# The quartet invariant with cross terms and negative quartets

## Premises and notation

Consider a crystal in space group $P1$ with $N$ equal point atoms at fractional coordinates $\mathbf r_1,\dots,\mathbf r_N$, scattering kinematically with a real scattering factor. The normalised structure factor of the reflection with integer indices $\mathbf h$ is

$$E(\mathbf h)=|E(\mathbf h)|\,e^{i\varphi(\mathbf h)}=\frac{1}{\sqrt N}\sum_{j=1}^{N}e^{2\pi i\,\mathbf h\cdot\mathbf r_j},\tag{1}$$

so that $E(-\mathbf h)=E(\mathbf h)^*$. Moving the origin to $\mathbf r_0$ changes $\varphi(\mathbf h)$ by $-2\pi\,\mathbf h\cdot\mathbf r_0$. These changes cancel in the *quartet invariant*

$$\Phi=\varphi(\mathbf h)+\varphi(\mathbf k)+\varphi(\mathbf l)+\varphi(\mathbf m),\qquad \mathbf h+\mathbf k+\mathbf l+\mathbf m=\mathbf 0,\tag{2}$$

which is taken modulo $2\pi$. We label the four *main* reflections

$$\mathbf h_1=\mathbf h,\qquad \mathbf h_2=\mathbf k,\qquad \mathbf h_3=\mathbf l,\qquad \mathbf h_4=\mathbf m .$$

Their six pairwise sums form three opposite pairs, which define the *cross* reflections

$$\mathbf h_5=\mathbf h+\mathbf k=-(\mathbf l+\mathbf m),\quad \mathbf h_6=\mathbf h+\mathbf l=-(\mathbf k+\mathbf m),\quad \mathbf h_7=\mathbf k+\mathbf l=-(\mathbf h+\mathbf m).$$

For $\nu=1,\dots,7$ write $E_\nu=E(\mathbf h_\nu)=R_\nu e^{i\varphi_\nu}$ and $\varepsilon_\nu=R_\nu^2-1$. We seek the distribution of $\Phi$ given the seven magnitudes $R_\nu$, under three premises.

1. The positions $\mathbf r_j$ are independent random variables, each uniform over the unit cell. Angle brackets denote the average over them.
2. The indices are fixed, and $\mathbf h$, $\mathbf k$, $\mathbf l$ are linearly independent.
3. Expansions are asymptotic for $N\to\infty$ at fixed positive values of the magnitudes.

By the first premise, for an integer vector $\mathbf n$ and one atomic position $\mathbf r$,

$$\langle e^{2\pi i\,\mathbf n\cdot\mathbf r}\rangle=\begin{cases}1,&\mathbf n=\mathbf 0,\\ 0,&\mathbf n\ne\mathbf 0.\end{cases}\tag{3}$$

## The characteristic function

Attach a complex variable $w_\nu$ to each structure factor and define

$$C(w)=\Big\langle \exp\Big[i\sum_{\nu=1}^{7}(w_\nu^*E_\nu+w_\nu E_\nu^*)\Big]\Big\rangle .$$

By (1) the sum in the exponent equals $N^{-1/2}\sum_j X(\mathbf r_j)$, with the real one-atom function

$$X(\mathbf r)=\sum_{\nu=1}^{7}\big[w_\nu^*x_\nu(\mathbf r)+w_\nu x_\nu(\mathbf r)^*\big],\qquad x_\nu(\mathbf r)=e^{2\pi i\,\mathbf h_\nu\cdot\mathbf r}.$$

The atoms are independent and identically distributed, so $C=\langle e^{iX/\sqrt N}\rangle^N$. No $\mathbf h_\nu$ is zero, hence $\langle X\rangle=0$. Expanding the exponential and then the logarithm gives the cumulant series

$$\ln C=-\frac{\langle X^2\rangle}{2}+\frac{i^3\langle X^3\rangle}{6\sqrt N}+\frac{i^4\big(\langle X^4\rangle-3\langle X^2\rangle^2\big)}{24N}+\cdots,\tag{4}$$

in which the cumulant of order $n$ carries the factor $N^{1-n/2}$.

According to (3), a term of $X^n$ contributes to $\langle X^n\rangle$ when its $n$ index vectors, drawn with repetition from the fourteen vectors $\pm\mathbf h_\nu$, add to zero. The moments therefore follow from a list of these zero sums.

## Counting the zero sums

An invertible linear map preserves all linear relations among vectors. By the second premise there is such a map with

$$\mathbf h_1\to(1,1,1),\qquad \mathbf h_2\to(1,-1,-1),\qquad \mathbf h_3\to(-1,1,-1).$$

It sends $\mathbf h_4$ to $(-1,-1,1)$, and $\mathbf h_5,\mathbf h_6,\mathbf h_7$ to $(2,0,0)$, $(0,2,0)$, $(0,0,-2)$. The eight vectors $\pm\mathbf h_1,\dots,\pm\mathbf h_4$ become the *corners* of a cube, and the six vectors $\pm\mathbf h_5,\pm\mathbf h_6,\pm\mathbf h_7$ become *axis vectors* of length 2. Corners have odd components and axis vectors have even ones, so **a zero sum contains an even number of corners**.

**Two vectors.** The fourteen vectors are distinct, and a zero sum is a vector with its opposite, in either order:

$$\langle X^2\rangle=2\sum_\nu|w_\nu|^2.\tag{5}$$

**Three vectors.** Axis vectors alone cancel in opposite pairs, so three of them cannot add to zero. A zero sum thus has two corners and one axis vector. Each axis vector is the sum of two corners in two ways, corresponding to the two diagonals of a cube face:

$$\mathbf h_5=\mathbf h_1+\mathbf h_2=-\mathbf h_3-\mathbf h_4,\quad \mathbf h_6=\mathbf h_1+\mathbf h_3=-\mathbf h_2-\mathbf h_4,\quad \mathbf h_7=\mathbf h_2+\mathbf h_3=-\mathbf h_1-\mathbf h_4 .$$

These six triplets and their negatives each occur in $3!=6$ orders. Hence

$$\langle X^3\rangle=6T,\qquad T=\sum_{c=5}^{7}\big(A_cw_c^*+A_c^*w_c\big),\tag{6}$$

where

$$A_5=w_1w_2+w_3^*w_4^*,\qquad A_6=w_1w_3+w_2^*w_4^*,\qquad A_7=w_2w_3+w_1^*w_4^* .$$

**Four vectors.** If two of the four are opposite, so are the other two. Such sums contribute $6|w_\nu|^4$ when both pairs belong to the same reflection, and $24|w_\mu|^2|w_\nu|^2$ when they belong to different reflections. A zero sum without an opposite pair has either four corners or two.

With four corners, none is repeated, because $2\mathbf a+\mathbf b+\mathbf c=\mathbf 0$ forces $\mathbf b=\mathbf c=-\mathbf a$ for corners. The sum then has the form $\pm\mathbf h_1\pm\mathbf h_2\pm\mathbf h_3\pm\mathbf h_4$, and by the second premise it vanishes just when all four signs agree. This gives the term

$$Q=w_1w_2w_3w_4+\text{c.c.},$$

where c.c. denotes the complex conjugate.

With two corners, the two axis vectors cannot be equal, since two corners cannot cancel a component of size 4. They lie on different axes, and each of the twelve such choices is cancelled by one pair of corners. These sums give

$$\begin{aligned}U={}&w_2^*w_3w_5w_6^*+w_1^*w_4w_5w_6+w_1^*w_3w_5w_7^*\\&+w_2^*w_4w_5w_7+w_1^*w_2w_6w_7^*+w_3^*w_4w_6w_7+\text{c.c.}\end{aligned}$$

Each term of $Q$ and $U$ occurs in $4!=24$ orders. From (5),

$$3\langle X^2\rangle^2=12\sum_\nu|w_\nu|^4+24\sum_{\mu<\nu}|w_\mu|^2|w_\nu|^2,$$

so the products of two different pairs drop out of the fourth cumulant:

$$\langle X^4\rangle-3\langle X^2\rangle^2=24\,(Q+U)-6\sum_\nu|w_\nu|^4.\tag{7}$$

Insert (5)–(7) into (4) and exponentiate, keeping the Gaussian factor intact:

$$C=e^{-\sum_\nu|w_\nu|^2}\Big\{1+\frac{i^3T}{\sqrt N}+\frac1N\Big[i^4\Big(Q+U-\frac14\sum_\nu|w_\nu|^4\Big)+\frac{i^6}{2}T^2\Big]+O(N^{-3/2})\Big\}.\tag{8}$$

The square of the triplet term has the same order, $1/N$, as the direct quartet term $Q$, and both must be kept.

## Inversion to a probability density

The local limit theorem with Edgeworth expansion permits (8) to be inverted term by term. It applies to sums of independent, identically distributed vectors that have finite moments, a nonsingular covariance matrix, and a characteristic function of which some power is absolutely integrable. Here the one-atom contributions are bounded, and the covariance is nonsingular by (5). For $w\neq0$, $X$ is a nonconstant analytic function of $\mathbf r$. Van der Corput's lemma for oscillatory integrals then bounds $|\langle e^{iX}\rangle|$ by a negative power of $|w|$ at large $|w|$, which supplies the last condition.

For one complex variable, with area element $d^2E=R\,dR\,d\varphi$, the density $\pi^{-1}e^{-|E|^2}$ has the characteristic function $e^{-|w|^2}$. Treat $E$ and $E^*$ as independent in differentiation. Integration by parts shows that applying $-\partial/\partial E^*$ to a density multiplies its characteristic function by $iw$, and applying $-\partial/\partial E$ multiplies it by $iw^*$. Therefore $(iw)^a(iw^*)^b e^{-|w|^2}$ is the transform of $\pi^{-1}e^{-|E|^2}H_{ab}(E)$, where

$$H_{ab}(E)=e^{EE^*}\Big(-\frac{\partial}{\partial E^*}\Big)^{a}\Big(-\frac{\partial}{\partial E}\Big)^{b}e^{-EE^*}.\tag{9}$$

Carrying out the derivatives gives

$$H_{10}=E,\qquad H_{01}=E^*,\qquad H_{11}=R^2-1,\qquad H_{22}=R^4-4R^2+2.\tag{10}$$

In (8) every monomial of degree $n$ is accompanied by $i^n$. The inversion thus consists in replacing each factor $(iw_\nu)^a(iw_\nu^*)^b$ by $H_{ab}(E_\nu)$, and the Gaussian by $\pi^{-7}\exp(-\sum_\nu R_\nu^2)$.

## Averaging over the cross phases

The phases $\varphi_5,\varphi_6,\varphi_7$ are unknown and are integrated out. Under a rotation of $E$ in the complex plane, (9) shows that $H_{ab}$ is $e^{i(a-b)\varphi}$ times a function of $R$. Its phase average vanishes unless $a=b$. A monomial therefore survives if it contains $w_c$ and $w_c^*$ to equal powers for each of $c=5,6,7$, and is removed otherwise.

This rule removes $T$, whose terms contain a single cross variable, and $U$, whose terms contain two different cross variables once each. It leaves $Q$ and the terms $|w_\nu|^4$ unchanged. In $T^2$ the surviving products are those of $A_cw_c^*$ with $A_c^*w_c$, each of which occurs twice:

$$\tfrac12T^2\;\longrightarrow\;\sum_{c=5}^{7}|A_c|^2|w_c|^2 .$$

The squared moduli are

$$\begin{aligned}|A_5|^2&=|w_1w_2|^2+|w_3w_4|^2+Q,\\ |A_6|^2&=|w_1w_3|^2+|w_2w_4|^2+Q,\\ |A_7|^2&=|w_2w_3|^2+|w_1w_4|^2+Q.\end{aligned}\tag{11}$$

Each contains $Q$, because the two triplets that share a cross reflection add up to the quartet. For $c=5$, for example,

$$(\varphi_1+\varphi_2-\varphi_5)+(\varphi_3+\varphi_4+\varphi_5)=\Phi .$$

The same rule removes every half-integer order of the series. A term of order $N^{-p/2}$ is a product of $q$ cumulants whose orders $n_1,\dots,n_q$ satisfy $\sum_s(n_s-2)=p$, so its monomials have degree $p+2q$. Each monomial belongs to a zero sum and hence has an even number of main factors. If it survives the averaging, it also has an even number of cross factors. Its degree is then even, and so is $p$. The first term after order $1/N$ is consequently of order $1/N^2$.

Now apply (10), and put $B=R_1R_2R_3R_4$. The phase-dependent terms become

$$i^4Q\to E_1E_2E_3E_4+\text{c.c.}=2B\cos\Phi,\qquad i^6Q\,|w_c|^2\to2B\,\varepsilon_c\cos\Phi .$$

Their total is $2BS\cos\Phi$, with

$$S=1+\varepsilon_5+\varepsilon_6+\varepsilon_7=R_5^2+R_6^2+R_7^2-2.\tag{12}$$

The remaining terms of order $1/N$ are independent of the phases and add up to

$$\begin{aligned}D={}&-\frac14\sum_{\nu=1}^{7}(R_\nu^4-4R_\nu^2+2)+\varepsilon_5(\varepsilon_1\varepsilon_2+\varepsilon_3\varepsilon_4)\\&+\varepsilon_6(\varepsilon_1\varepsilon_3+\varepsilon_2\varepsilon_4)+\varepsilon_7(\varepsilon_2\varepsilon_3+\varepsilon_1\varepsilon_4).\end{aligned}$$

Change variables from $\varphi_4$ to $\Phi$, with unit Jacobian, and integrate over $\varphi_1,\varphi_2,\varphi_3$. The six phase integrations supply $(2\pi)^6$, and the area elements supply $\prod_\nu R_\nu$. With $p_0(R)=2Re^{-R^2}$, the joint density of the magnitudes and the invariant is

$$P(R_1,\dots,R_7,\Phi)=\frac1{2\pi}\prod_{\nu=1}^{7}p_0(R_\nu)\Big[1+\frac{D+2BS\cos\Phi}{N}+O(N^{-2})\Big].\tag{13}$$

## The conditional distribution

Integrating (13) over $\Phi$ removes the cosine and leaves the density of the magnitudes, $\prod_\nu p_0(R_\nu)\,[1+D/N+O(N^{-2})]$. In the quotient of (13) by this density, $D$ cancels at order $1/N$:

$$P(\Phi\mid R_1,\dots,R_7)=\frac1{2\pi}\big[1+\kappa\cos\Phi+O(N^{-2})\big],\qquad \kappa=\frac{2BS}{N}.\tag{14}$$

Let $I_n$ denote the modified Bessel functions of the first kind. Since $\kappa$ is of order $1/N$, we have $e^{\kappa\cos\Phi}=1+\kappa\cos\Phi+O(N^{-2})$ and $I_0(\kappa)=1+O(N^{-2})$. Under the three premises, (14) can therefore be written as the von Mises distribution

$$\boxed{P(\Phi\mid R_1,\dots,R_7)=\frac{e^{\kappa\cos\Phi}}{2\pi I_0(\kappa)}+O(N^{-2})}\tag{15}$$

with

$$\boxed{\kappa=\frac2N\,|E(\mathbf h)E(\mathbf k)E(\mathbf l)E(\mathbf m)|\,\Big[|E(\mathbf h+\mathbf k)|^2+|E(\mathbf h+\mathbf l)|^2+|E(\mathbf k+\mathbf l)|^2-2\Big].}\tag{16}$$

The derivation fixes the term linear in $\kappa$. We adopt the exponential form because it reproduces that term and is positive and normalised for every real $\kappa$.

If a cross magnitude $R_c$ is not given, (13) is integrated over it before the quotient is formed. Because $\int_0^\infty(R^2-1)\,p_0(R)\,dR=0$, the corresponding $\varepsilon_c$ is then omitted from (12). With no cross magnitude given, $S$ is replaced by 1 and the parameter is

$$\kappa_0=\frac{2B}{N}>0.\tag{17}$$

With $R_5$ alone given, $S$ is replaced by $R_5^2$, which is positive as well. With $R_5$ and $R_6$ given, it is replaced by $R_5^2+R_6^2-1$. At this order, a negative parameter thus requires at least two cross magnitudes.

## An identity for finite N

The combination $S$ also follows from an argument that uses no expansion. By the second premise there is a vector $\mathbf t$ with

$$\mathbf h\cdot\mathbf t=\mathbf k\cdot\mathbf t=\mathbf l\cdot\mathbf t=\tfrac12,\qquad\text{and hence}\qquad \mathbf m\cdot\mathbf t=-\tfrac32 .$$

Displacing one atom by $\mathbf t$ reverses the sign of its contribution to each main reflection and leaves its contribution to each cross reflection unchanged. Set $\sigma_j=-1$ if atom $j$ is displaced and $\sigma_j=+1$ if it is not. Each of the $2^N$ choices preserves the uniform distribution of the positions and the values of $R_5,R_6,R_7$. In a mean conditioned on these three magnitudes, we may therefore first average over the signs in

$$E_1E_2E_3E_4=\frac1{N^2}\sum_{a,b,c,d=1}^{N}\sigma_a\sigma_b\sigma_c\sigma_d\;x_1(\mathbf r_a)\,x_2(\mathbf r_b)\,x_3(\mathbf r_c)\,x_4(\mathbf r_d),$$

where $a,b,c,d$ now label atoms. The average of the product of signs is 1 if each atom occurs an even number of times, and zero otherwise:

$$\overline{\sigma_a\sigma_b\sigma_c\sigma_d}=\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc}-2\,\delta_{ab}\delta_{bc}\delta_{cd}.$$

The last term corrects for the case of four equal labels, which the three pairings count three times.

Since $x_1x_2=x_5$ and $x_3x_4=x_5^*$, the first pairing contributes $NR_5^2$ to the fourfold sum. The second and third likewise contribute $NR_6^2$ and $NR_7^2$. Since $x_1x_2x_3x_4=1$, the last term contributes $-2N$. Dividing by $N^2$ and taking the real part gives, for every $N$,

$$\langle B\cos\Phi\mid R_5,R_6,R_7\rangle=\frac{R_5^2+R_6^2+R_7^2-2}{N}=\frac SN.\tag{18}$$

Here the main magnitudes are averaged over and the cross magnitudes are held fixed. The same mean calculated from (13) is, to order $1/N$,

$$\frac{2S}{N}\Big[\int_0^\infty R^2p_0(R)\,dR\Big]^4\int_0^{2\pi}\cos^2\Phi\,\frac{d\Phi}{2\pi}=\frac{2S}{N}\cdot1\cdot\frac12=\frac SN .$$

This agrees with (18) and confirms both the prefactor $2/N$ and the constant $-2$ in (16).

## Negative quartets

Because $B>0$, the parameter $\kappa$ has the sign of $S$. The von Mises density has its maximum at $\Phi=0$ for $S>0$, is uniform for $S=0$, and has its maximum at $\Phi=\pi$ for $S<0$. Its mean cosine is

$$\langle\cos\Phi\rangle=\frac{d\ln I_0(\kappa)}{d\kappa}=\frac{I_1(\kappa)}{I_0(\kappa)},\tag{19}$$

which also has the sign of $\kappa$. A quartet is called *negative* when this mean is negative, that is, when

$$R_5^2+R_6^2+R_7^2<2.\tag{20}$$

The condition concerns the sum of the cross intensities. It holds, in particular, when each of them is below $2/3$, to be compared with the mean intensity $\langle R_\nu^2\rangle=1$.

The probability that the cosine is negative, so that $\Phi$ lies within $\pi/2$ of $\pi$, is

$$W(\kappa)=\frac1{2\pi I_0(\kappa)}\int_{\pi/2}^{3\pi/2}e^{\kappa\cos\Phi}\,d\Phi .\tag{21}$$

The derivative $dW/d\kappa$ is the covariance of $\cos\Phi$ with the indicator of the event $\cos\Phi<0$. This covariance is negative, so $W$ rises as $\kappa$ becomes more negative. Since $S>-2$, however,

$$\kappa>-\frac{4B}{N},\tag{22}$$

and the bound is approached as all three cross magnitudes tend to zero. Weak cross reflections thus make $\pi$ the most probable value of $\Phi$, while the main magnitudes limit the sharpness of the maximum. A von Mises density concentrated near $\pi$ requires, in addition to (20), that $2B|S|$ be large compared with $N$.

## Numerical illustration

Take a $P1$ model of $N=$ 10 equal atoms and a quartet with the given main magnitudes 1.5, 1.4, 1.2 and 1.1. Their product is $B=$ 2.77. The table evaluates (16), (17), (19) and (21) for three states of knowledge about the cross reflections. Its entries are those of the von Mises form, with the remainder in (15) dropped.

| Cross magnitudes $R_5,R_6,R_7$ | $S$ | $\kappa$ | Most probable $\Phi$ | $\langle\cos\Phi\rangle$ | $W$ |
|---|---|---|---|---|---|
| not given | 1 | 0.554 | $0$ | 0.267 | 0.331 |
| strong: 1.2, 1.3, 1.5 | 3.38 | 1.87 | $0$ | 0.676 | 0.0865 |
| weak: 0.2, 0.3, 0.4 | −1.71 | −0.948 | $\pi$ | −0.428 | 0.769 |

The main magnitudes alone favour $\Phi=0$, and the strong cross reflections sharpen this preference. The weak cross reflections reverse it: the density at $\pi$ is then $e^{-2\kappa}=$ 6.66 times the density at zero. For this set $|\kappa|<1$, so the linear form (14) is also positive everywhere, and it gives $W=\tfrac12-\kappa/\pi=$ 0.802. The identity (18), which has no remainder, gives −0.171 for the mean of $B\cos\Phi$ over all ten-atom structures with these weak cross magnitudes.

Compared with the von Mises density (15) for the main magnitudes alone, the density for the strong cross reflections has a sharper maximum at $\Phi=0$, while that for the weak ones has its maximum at $\pi$. The figure shows these three cases of the table, all with $N=$ 10 and $B=$ 2.77; the area under each curve between $\pi/2$ and $3\pi/2$ is its $W$. The linear form (14), drawn for the weak set, also peaks at $\pi$ but lies below the von Mises curve both there and at zero.

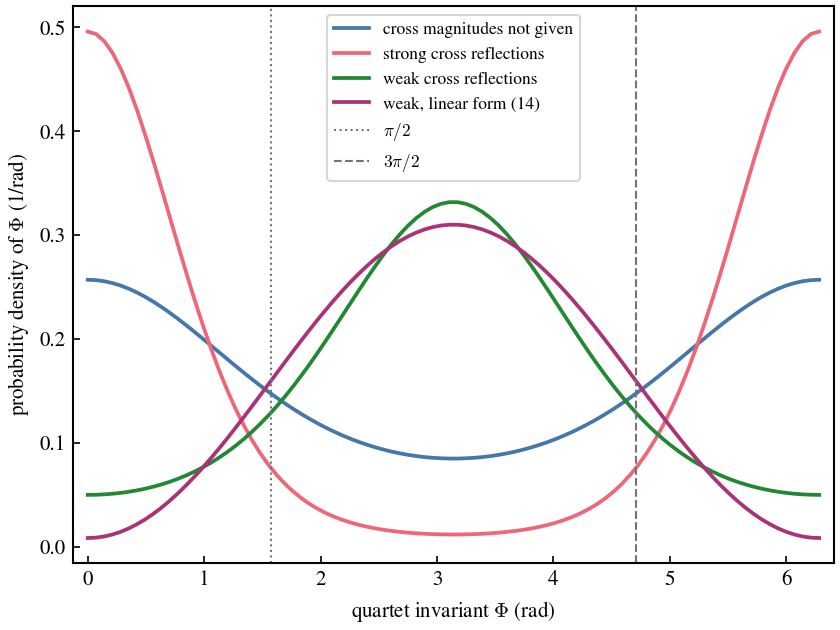

For the chosen main magnitudes, (22) keeps $\kappa$ above −1.11, and hence the von Mises value $W(\kappa)$ of (21) below 0.803, however weak the cross reflections are. The function $W(\kappa)$ reaches 0.9 at $\kappa=$ −1.74, which lies outside the range allowed by (22).